\section{Two-dimensional Hartree--Fock equations for diatomic molecules}

Atomic units are used: lengths are in bohr and energies in hartree. Nuclei of charges $Z_A$ and $Z_B$ are fixed on the $z$ axis at $z=-R/2$ and $z=+R/2$. The distances of an electron from them are $r_A$ and $r_B$. The treatment is nonrelativistic and closed-shell, with real amplitudes $f_a$ in the orbitals
\begin{equation}
\phi_a=f_a(\xi,\eta)\,e^{im_a\varphi},\qquad
\xi=\frac{r_A+r_B}{R}\ge 1,\qquad \eta=\frac{r_A-r_B}{R}\in[-1,1].
\end{equation}
Here $\varphi$ is the azimuth about the axis and $m_a$ is an integer.

\subsection*{Problem 1: The Laplacian}

Show that the cylindrical coordinates are
\begin{equation}
\rho=\frac R2\sqrt{(\xi^2-1)(1-\eta^2)},\qquad z=\frac R2\,\xi\eta ,
\end{equation}
and find the volume element and the Laplacian acting on $f(\xi,\eta)e^{im\varphi}$.

\paragraph{Solution.}
With these expressions,
\begin{equation}
\rho^2+\left(z\pm\tfrac R2\right)^2=\frac{R^2}{4}\left[(\xi^2-1)(1-\eta^2)+(\xi\eta\pm1)^2\right]=\frac{R^2}{4}(\xi\pm\eta)^2 .
\end{equation}
The upper sign gives $r_A=R(\xi+\eta)/2$ and the lower sign gives $r_B=R(\xi-\eta)/2$, in agreement with the definitions of $\xi$ and $\eta$.

The products $\partial_\xi\rho\,\partial_\eta\rho=-R^2\xi\eta/4$ and $\partial_\xi z\,\partial_\eta z=R^2\xi\eta/4$ cancel, so the coordinates are orthogonal. Their scale factors are
\begin{equation}
h_\xi=\frac R2\sqrt{\frac{\xi^2-\eta^2}{\xi^2-1}},\qquad
h_\eta=\frac R2\sqrt{\frac{\xi^2-\eta^2}{1-\eta^2}},\qquad h_\varphi=\rho .
\end{equation}
Their product gives the volume element
\begin{equation}
d\tau=\frac{R^3}{8}(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi .
\end{equation}
Since $h_\eta h_\varphi/h_\xi=R(\xi^2-1)/2$ and $h_\xi h_\varphi/h_\eta=R(1-\eta^2)/2$, the general formula for orthogonal coordinates yields
\begin{equation}
\nabla^2\left(fe^{im\varphi}\right)=\frac{4\,e^{im\varphi}}{R^2(\xi^2-\eta^2)}\,L_m f,
\end{equation}
\begin{equation}
L_m=\frac{\partial}{\partial\xi}(\xi^2-1)\frac{\partial}{\partial\xi}
+\frac{\partial}{\partial\eta}(1-\eta^2)\frac{\partial}{\partial\eta}
-m^2\left[\frac1{\xi^2-1}+\frac1{1-\eta^2}\right].
\end{equation}
The last bracket equals $(\xi^2-\eta^2)/[(\xi^2-1)(1-\eta^2)]$, which is $R^2(\xi^2-\eta^2)/(4\rho^2)$.

\subsection*{Problem 2: Coulomb and exchange potentials}

The Coulomb and exchange operators for doubly occupied orbitals $\phi_b$ are built from
\begin{equation}
V^{ab}(\mathbf r)=\int\frac{\phi_b^*(\mathbf r')\phi_a(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d\tau',\qquad
J=2\sum_b V^{bb},\qquad K\phi_a=\sum_b V^{ab}\phi_b .
\end{equation}
Reduce them to functions of $\xi$ and $\eta$.

\paragraph{Solution.}
The source $\phi_b^*\phi_a=f_af_b\,e^{iM\varphi}$ has $M=m_a-m_b$. The Coulomb kernel is unchanged by a common rotation of $\mathbf r$ and $\mathbf r'$ about the axis, so the potential carries the same phase: $V^{ab}=v^{ab}(\xi,\eta)e^{iM\varphi}$. Multiplying Poisson's equation $\nabla^2V^{ab}=-4\pi\phi_b^*\phi_a$ by $R^2(\xi^2-\eta^2)/4$ gives
\begin{equation}
L_M\,v^{ab}=-\pi R^2(\xi^2-\eta^2)\,f_af_b,\qquad M=m_a-m_b .
\end{equation}
The solution must be regular on the axis and vanish at infinity. For $a=b$ the index is $M=0$, so $J$ does not depend on $\varphi$. In the exchange term the phases combine as $e^{i(m_a-m_b)\varphi}e^{im_b\varphi}=e^{im_a\varphi}$. Hence
\begin{equation}
K\phi_a=e^{im_a\varphi}(Kf)_a,\qquad (Kf)_a=\sum_b v^{ab}f_b .
\end{equation}

\subsection*{Problem 3: The orbital equation}

Derive the equation for $f_a$ from the canonical Hartree--Fock equation
\begin{equation}
\left[-\tfrac12\nabla^2-\frac{Z_A}{r_A}-\frac{Z_B}{r_B}+J-K-\varepsilon_a\right]\phi_a=0 ,
\end{equation}
and examine its coefficients at the nuclei and on the axis.

\paragraph{Solution.}
Multiply by $-R^2(\xi^2-\eta^2)/2$. The kinetic term becomes $L_{m_a}f_a$ by Problem 1. Since $\xi^2-\eta^2=4r_Ar_B/R^2$, the nuclear terms become
\begin{equation}
\frac{R^2}{2}(\xi^2-\eta^2)\left[\frac{Z_A}{r_A}+\frac{Z_B}{r_B}\right]
=R\left[Z_A(\xi-\eta)+Z_B(\xi+\eta)\right].
\end{equation}
After division by the common phase, the result is
\begin{equation}
\begin{aligned}
L_{m_a}f_a&+R\left[(Z_A+Z_B)\xi+(Z_B-Z_A)\eta\right]f_a\\
&+\frac{R^2}{2}(\xi^2-\eta^2)\left[\varepsilon_af_a-Jf_a+(Kf)_a\right]=0 .
\end{aligned}
\end{equation}
The nuclear attraction is now a polynomial, so its singularities at $r_A=0$ and $r_B=0$ are gone. For $m_a\ne0$ the centrifugal term still diverges on the axis. Near $\xi=1$ the trial form $f_a\propto(\xi-1)^k$ gives $2k^2=m_a^2/2$ at leading order, and regularity selects $k=|m_a|/2$. The same argument holds at $\eta=\pm1$. The substitution
\begin{equation}
f_a=\left[(\xi^2-1)(1-\eta^2)\right]^{|m_a|/2}g_a(\xi,\eta)
\end{equation}
therefore removes this leading behaviour.

\subsection*{Problem 4: Solving the Poisson equation for $M=0$}

Let $p(\xi,\eta)$ be a charge distribution that decays exponentially in $\xi$, and write
\begin{equation}
(\xi^2-\eta^2)\,p=\sum_l p_l(\xi)P_l(\eta),\qquad
p_l=\frac{2l+1}{2}\int_{-1}^1P_l(\eta)(\xi^2-\eta^2)\,p\,d\eta .
\end{equation}
Find its potential $v$, and reduce the interaction with a second distribution $q$ of the same kind to single integrals over $\xi$.

\paragraph{Solution.}
Insert $v=\sum_lv_l(\xi)P_l(\eta)$ into $L_0v=-\pi R^2(\xi^2-\eta^2)p$. Legendre's equation in $\eta$ leaves
\begin{equation}
\frac{d}{d\xi}(\xi^2-1)\frac{dv_l}{d\xi}-l(l+1)v_l=-\pi R^2p_l .
\end{equation}
The homogeneous solutions are $P_l(\xi)$, regular at $\xi=1$, and $Q_l(\xi)$, which vanishes at infinity. With $Q_0=\frac12\ln\frac{\xi+1}{\xi-1}$ their Wronskian obeys $(\xi^2-1)(P_lQ_l'-P_l'Q_l)=-1$. Therefore
\begin{equation}
v_l(\xi)=\pi R^2\left[Q_l(\xi)\int_1^\xi P_lp_l\,d\xi'+P_l(\xi)\int_\xi^\infty Q_lp_l\,d\xi'\right].
\end{equation}

As a check, take $p=e^{-2\alpha\xi}$ with $\alpha>0$. Then $p_0=(\xi^2-\frac13)e^{-2\alpha\xi}$, $p_2=-\frac23e^{-2\alpha\xi}$, and all other $p_l$ vanish. At nucleus $A$, where $\xi=1$ and $\eta=-1$, the potential is
\begin{equation}
v=\pi R^2\int_1^\infty\left[\left(\xi^2-\tfrac13\right)Q_0-\tfrac23Q_2\right]e^{-2\alpha\xi}d\xi
=\pi R^2\int_1^\infty\xi e^{-2\alpha\xi}d\xi ,
\end{equation}
because $Q_2=P_2Q_0-\frac32\xi$. Direct integration of $p/r_A$ over space gives the same value.

For the interaction, define $F_l[p](\xi)=\int_1^\xi P_lp_l\,d\xi'$. Exchanging the order of integration in the second term of $v_l$ gives
\begin{equation}
\int_1^\infty q_lv_l\,d\xi=\pi R^2\int_1^\infty\frac{Q_l}{P_l}\,\frac{d}{d\xi}\left(F_l[p]F_l[q]\right)d\xi .
\end{equation}
Now integrate by parts. The boundary term vanishes at $\xi=1$, where $F_l[p]F_l[q]$ is of order $(\xi-1)^2$ and $Q_l$ diverges logarithmically. It vanishes at infinity because $Q_l/P_l\to0$ and the $F_l$ stay bounded. The Wronskian gives $(Q_l/P_l)'=-1/[(\xi^2-1)P_l^2]$, so
\begin{equation}
\int_1^\infty q_lv_l\,d\xi=\pi R^2\int_1^\infty\frac{F_l[p]F_l[q]}{(\xi^2-1)P_l(\xi)^2}\,d\xi .
\end{equation}
With $\int_{-1}^1P_l^2d\eta=2/(2l+1)$,
\begin{equation}
\int_1^\infty\!\!\int_{-1}^{1}(\xi^2-\eta^2)\,q\,v\,d\eta\,d\xi=2\pi R^2\,U[p,q],
\end{equation}
\begin{equation}
U[p,q]=\sum_l\frac1{2l+1}\int_1^\infty\frac{F_l[p]F_l[q]}{(\xi^2-1)P_l^2}\,d\xi .
\end{equation}

\subsection*{Problem 5: H$_2$ at $R=1.4$ bohr}

Write the Hartree--Fock equations for the doubly occupied $\sigma_g$ orbital of H$_2$. Solve their projection onto the two functions $\chi_i=\eta^{2i}e^{-\alpha\xi}$, $i=0,1$, with the assumed exponent $\alpha=0.85$. What does the energy say about binding?

\paragraph{Solution.}
Here $m=0$ and $Z_A=Z_B=1$. There is one occupied orbital, so $Jf-Kf=2vf-vf=vf$. The coupled equations are
\begin{equation}
L_0f+2R\xi f+\frac{R^2}{2}(\xi^2-\eta^2)(\varepsilon-v)f=0,\qquad
L_0v=-\pi R^2(\xi^2-\eta^2)f^2 .
\end{equation}
Put $f=\mathcal N(\chi_0+b\chi_1)$ and $c=(1,b)^T$. Multiply the first equation by $\chi_i$ and integrate over $\xi$ and $\eta$. Integration by parts leaves no boundary terms, since $\xi^2-1$ and $1-\eta^2$ vanish at the finite limits and the functions decay at infinity. The projected equation is
\begin{equation}
(A+G)c=\varepsilon Sc .
\end{equation}
With $\mu_n=\int_{-1}^1\eta^{2n}d\eta=2/(2n+1)$ and $\kappa_n=\int_1^\infty\xi^ne^{-2\alpha\xi}d\xi$, the one-electron matrices are
\begin{equation}
\begin{aligned}
A_{ij}&=\mu_{i+j}\left[\alpha^2(\kappa_2-\kappa_0)-2R\kappa_1\right]+\tfrac{16}{15}\kappa_0\,\delta_{i1}\delta_{j1},\\
S_{ij}&=\tfrac12R^2\left[\mu_{i+j}\kappa_2-\mu_{i+j+1}\kappa_0\right].
\end{aligned}
\end{equation}
The integrals follow from $\kappa_0=e^{-2\alpha}/(2\alpha)$ and $\kappa_n=(e^{-2\alpha}+n\kappa_{n-1})/(2\alpha)$. Numerically,
\begin{equation}
A=\begin{pmatrix}-0.6656&-0.2219\\-0.2219&-0.01850\end{pmatrix},\qquad
S=\begin{pmatrix}0.5340&0.1593\\0.1593&0.09075\end{pmatrix}.
\end{equation}

Let $\sigma=c^TSc$. The normalisation $\int\phi^2d\tau=1$ reads $\pi R\,\mathcal N^2\sigma/2=1$. Let $U_{np}$ denote $U$ for the distributions $\eta^{2n}e^{-2\alpha\xi}$ and $\eta^{2p}e^{-2\alpha\xi}$. Problem 4 then gives
\begin{equation}
G_{ij}=\pi R^4\mathcal N^2\sum_{k,l=0}^1c_kc_l\,U_{i+j,\,k+l}
=\frac{2R^3}{\sigma}\sum_{k,l=0}^1c_kc_l\,U_{i+j,\,k+l}.
\end{equation}
The sources have degree at most 6 in $\eta$ and are even, so the multipole sum ends after $l=0,2,4,6$.

Eliminating $\varepsilon$ from the two rows leaves one equation for $b$:
\begin{equation}
[(A+G)c]_0\,[Sc]_1=[(A+G)c]_1\,[Sc]_0 .
\end{equation}
Its root between $-\frac12$ and 1 is $b=0.2572$. The one-electron energy $h=c^TAc/\sigma$, the electron repulsion $J_{11}=c^TGc/\sigma$ and the orbital energy are
\begin{equation}
h=-1.2558,\qquad J_{11}=0.66526,\qquad \varepsilon=h+J_{11}=-0.59054
\end{equation}
hartree. The total energy, including the nuclear repulsion, is
\begin{equation}
E=2h+J_{11}+\frac1R=-1.13206\ \text{hartree}.
\end{equation}

The gradient of this energy with respect to $c$ is $4[(A+G)c-\varepsilon Sc]/\sigma$, with $\varepsilon=h+J_{11}$. The projected Hartree--Fock equation is therefore the condition for a stationary energy, and the root found is the minimum over the interval searched. Setting $b=0$ at the same $\alpha$ gives $-1.10758$ hartree, so the $\eta$ dependence of the amplitude lowers the energy by $24.5$ millihartree.

The orbital is a normalised trial function for a closed-shell determinant. Hence $E$ is an upper bound to the restricted Hartree--Fock energy at this distance and, by the variation theorem, to the exact nonrelativistic energy with fixed nuclei. Two separated hydrogen atoms have energy $-1$ hartree. The bound lies below this by $3.59$ eV, so both the restricted Hartree--Fock energy and the exact energy of H$_2$ at $R=1.4$ bohr lie below that of the separated atoms by at least this amount.

The total energy $E$ is plotted against the coefficient $b$ in $f=\mathcal N(\chi_0+b\chi_1)$, with $R=1.4$ bohr and $\alpha=0.85$ held fixed. Its minimum coincides with the root $b=0.2572$ of the projected equation and lies below the energy of two separated hydrogen atoms.

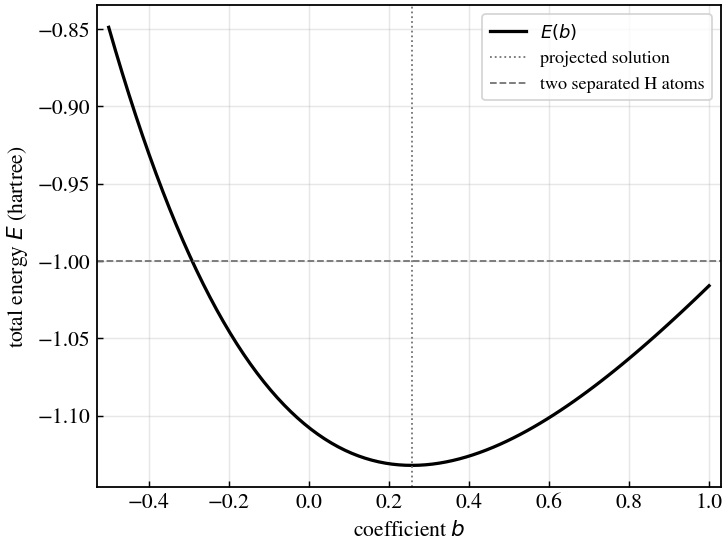

